# How a photo-induced grating's second harmonic responds to change

**Question.** A continuous pump of vacuum wavelength $\lambda=$ 1550 nm has written a static field $E_0\cos Kz$ around a silicon nitride ring. Pump power $P_1$ circulates at frequency $\omega$, and the second harmonic leaves completely after one turn of length $L$. How does its power $P_2$ respond if

- (a) $E_0$ falls to 0.8 of its value;
- (b) a ring of twice the length carries the same $E_0$ and $K$;
- (c) the overlap area $S$ grows by a factor 1.25;
- (d) a heater raises $n_{2\omega}-n_\omega$ by $\lambda/(4L)$;
- (e) the length is doubled with the index shift of (d) present?

$P_1$ is held fixed throughout, and the grating stays frozen during heating.

## The result to use

Take parallel scalar fields, uniform over $S$, with complex amplitudes defined by $E=\mathrm{Re}\,[A e^{i(kz-\omega t)}]$ and $P=\tfrac{1}{2} n\varepsilon_0 cS|A|^2$; at the harmonic, $\omega$ is replaced by $2\omega$. The cubic polarization is $\varepsilon_0\chi_3E^3$. Loss, pump depletion, cubic index shifts and the second derivative of the harmonic envelope are dropped.

The product of one static and two pump fields has amplitude $\tfrac{3}{2}\varepsilon_0\chi_3E_0\cos(Kz)A_1^2$ at $2\omega$. With $\Delta k=k_{2\omega}-2k_\omega$, the wave equation gives

$$\frac{dA_2}{dz}=\frac{i\omega}{2n_{2\omega}c}\,3\chi_3E_0\cos(Kz)\,A_1^2e^{-i\Delta k z}.$$

The harmonic starts from zero. For $K=\Delta k$ and a whole number of grating periods, $\cos(Kz)e^{-iKz}$ averages to $\tfrac{1}{2}$. Hence $\chi_{\rm eff}=\tfrac{3}{2}\chi_3E_0$ and

$$\frac{P_2}{P_1^2}=\frac{(\omega L\chi_{\rm eff})^2}{2\varepsilon_0c^3n_\omega^2n_{2\omega}S}.$$

If $\Delta k=K+\delta$, the near-matched term multiplies this by $\left[\sin(\delta L/2)/(\delta L/2)\right]^2$.

## Predict first

- **(a) Down.** The harmonic amplitude follows $E_0$, so power falls by the square, to 0.640 of its value.
- **(b) Up.** Twice as many contributions add in phase: amplitude doubles, power rises fourfold.
- **(c) Down.** $A_1^2$ and therefore $A_2$ scale as $1/S$. Power contains $S|A_2|^2$, so it scales as $1/S$ and falls to 0.800 of its value.
- **(d) Down.** Since $\delta=2\omega\,\Delta(n_{2\omega}-n_\omega)/c$, the shift gives $\delta L=\pi$. The contributions turn through half a circle. Chord over arc is $2/\pi$, so power falls to $4/\pi^2$.
- **(e) Down to zero.** The contributions now complete a full circle and cancel. Detuning has reversed the benefit of length.

## Then calculate

The model ring has these assumed parameters: $n_\omega=$ 1.80, $n_{2\omega}=$ 1.85, $\chi_3=$ 3 × 10⁻²¹ m²/V², $E_0=$ 10⁸ V/m, $S=$ 10⁻¹² m², $P_1=$ 1 W and 60 grating periods.

These give $L=$ 0.930 mm and $\chi_{\rm eff}=$ 4.50 × 10⁻¹³ m/V. The index shift in (d) is 4.17 × 10⁻⁴; the indices in the prefactor are held fixed.

| Case | Harmonic power (W) | Factor | Compared with |
|---|---:|---:|---|
| Start | 9.04 × 10⁻⁵ | 1 | start |
| (a) weaker field | 5.79 × 10⁻⁵ | 0.640 | start |
| (b) doubled length | 3.62 × 10⁻⁴ | 4 | start |
| (c) larger area | 7.24 × 10⁻⁵ | 0.800 | start |
| (d) index shift | 3.67 × 10⁻⁵ | 0.405 | start |
| (e) doubled length, shifted | 0 | 0 | (d) |

In (d), the dropped far-mismatched term has relative amplitude $\delta/(K+\Delta k)=$ 0.00415. In (e), both terms vanish. The largest listed harmonic power, in (b), is 3.62 × 10⁻⁴ of $P_1$, consistent with the undepleted-pump premise.

Doubling the length therefore raises the output fourfold at $\delta=0$, but extinguishes it when the original ring has $\delta L=\pi$.

The step from (d) to (e), doubling the length with an index shift present, is plotted here for a varying shift, using the near-matched term with $E_0$, $K$, $S$, $P_1$ and the prefactor indices held fixed. The doubled ring starts fourfold higher but falls faster, and it drops below the original ring before the shift of (d) is reached. At that shift it gives nothing, while the original ring still delivers 0.405 of its starting power.

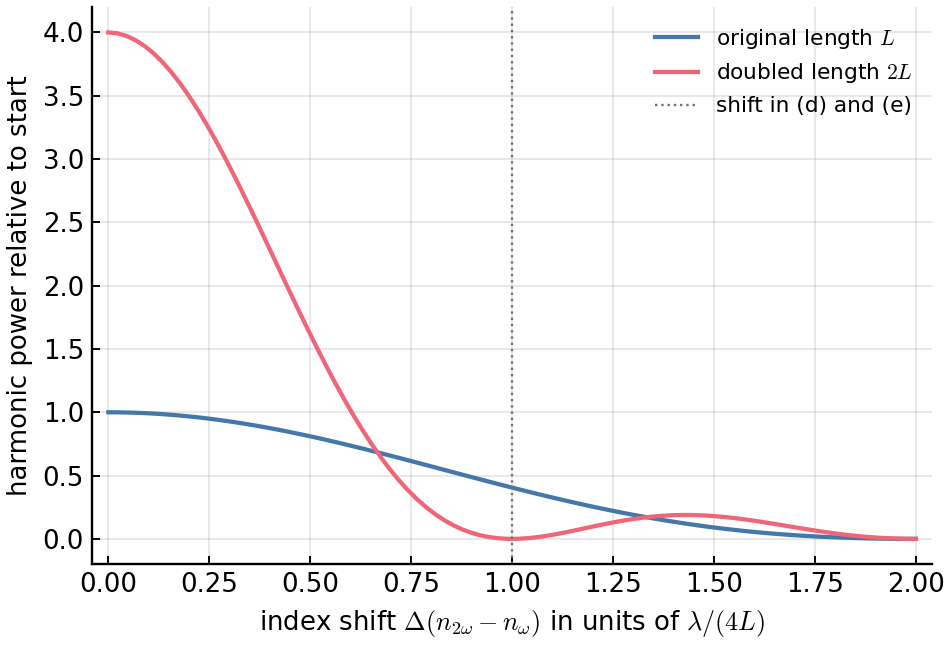

